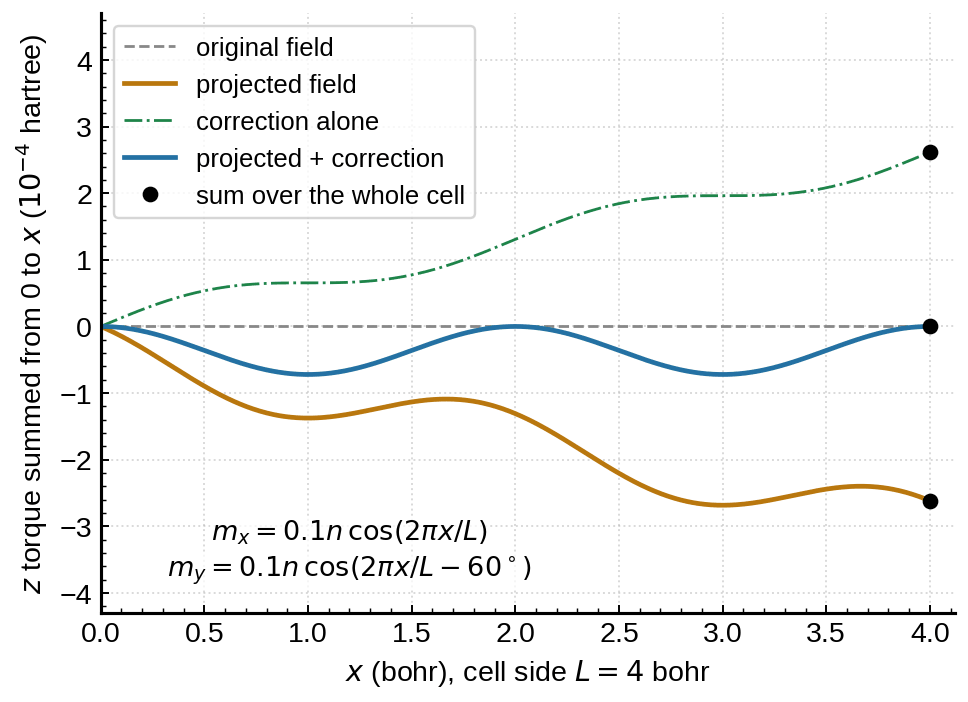

**Prediction: if the lag of $m_y$ behind $m_x$ is changed from 60° to 120°, with everything else fixed, the orange and green curves will end on opposite sides of zero from where they end now. The blue curve will not change at all.**

The argument takes the curves one at a time.

**Grey: the starting point.** The model is a periodic cell of uniform density $n$ with a weak, prescribed magnetization $\mathbf m$. In this limit local exchange gives a field $\mathbf B=b\,\mathbf m$, with $b$ a negative constant. A field parallel to $\mathbf m$ exerts no torque anywhere, so the running sum stays flat for any lag. The new figure keeps this line.

**Orange: what the projection adds.** Everything varies along $x$ only, so making the field source-free deletes $B_x$ and keeps $B_y=b\,m_y$. The torque density becomes $b\,m_xm_y$, and the orange curve turns wherever either factor vanishes. The turns at $x=1$ and $x=3$ bohr belong to $m_x$ and will stay. The two shallow maxima belong to $m_y$. Another 60° of lag moves its zeros to the right by $L/6\approx0.67$ bohr, which puts them near 2.33 and, after wrapping around the cell, 0.33 bohr.

The end point carries the net torque, which the zero-torque theorem forbids for an exchange-correlation field. It is proportional to the cell average of $m_xm_y$, hence to the cosine of the lag. Since $\cos120^\circ=-\cos60^\circ$, the orange curve must finish at the height of the present upper black dot.

**Green: what the repair adds.** The smallest source-free field that cancels the net torque points along $y$ and is proportional to $m_x$. Its torque density therefore goes as $m_x^2$, which never changes sign. This is why the green curve climbs in steps, with level shelves where $m_x=0$. The lag enters only through the prefactor, again its cosine. The predicted green curve is the drawn one reflected in the zero line: a descending staircase with its shelves at the same $x$.

**Blue: what survives.** Write $a$ for the common amplitude, $q=2\pi/L$ and $\delta$ for the lag. Then

$$m_y=a\cos\delta\,\cos qx+a\sin\delta\,\sin qx .$$

The first term is in phase with $m_x$ and produces all of the net torque. The repair removes exactly its contribution to the field, leaving

$$B_y=b\,a\sin\delta\,\sin qx .$$

The sines of 60° and 120° are equal, so the repaired field is the same function in both cases. So is $m_x$, the only component of $\mathbf m$ on which this field exerts a torque. The two troughs and the return to zero at mid-cell must therefore reappear unaltered.

**Drawing the new orange curve.** Blue is the sum of orange and green, so the new orange curve is the unchanged blue minus the reflected green. That is the same as *adding* the blue and green curves already on the page:

- At $x=1$ bohr, the blue trough and the first green shelf nearly cancel. The new curve dips just below zero there, after a small initial hump.
- At $x=2$ bohr, blue contributes nothing, so the new curve passes through the present green one.
- At $x=3$ bohr, the second shelf stands just below 2 and the trough is about 0.7 deep, so the new curve has a local minimum near $1.2\times10^{-4}$ hartree.
- From there it rises to its end point.

The new orange curve is thus not a reflection of the old one. Only its in-phase part changes sign; the quadrature part, which is the blue curve, keeps its sign.

The prediction separates two quantities that the orange curve mixes: the cosine of the lag sets the net torque, and its sine sets the local torque that remains after repair. Two textures whose projected fields exert opposite net torques can therefore end up with identical repaired fields. This exact match relies on $b$ being constant. With a modulated density or strong polarization, $b$ would vary along $x$, and the argument would no longer guarantee that the two blue curves coincide.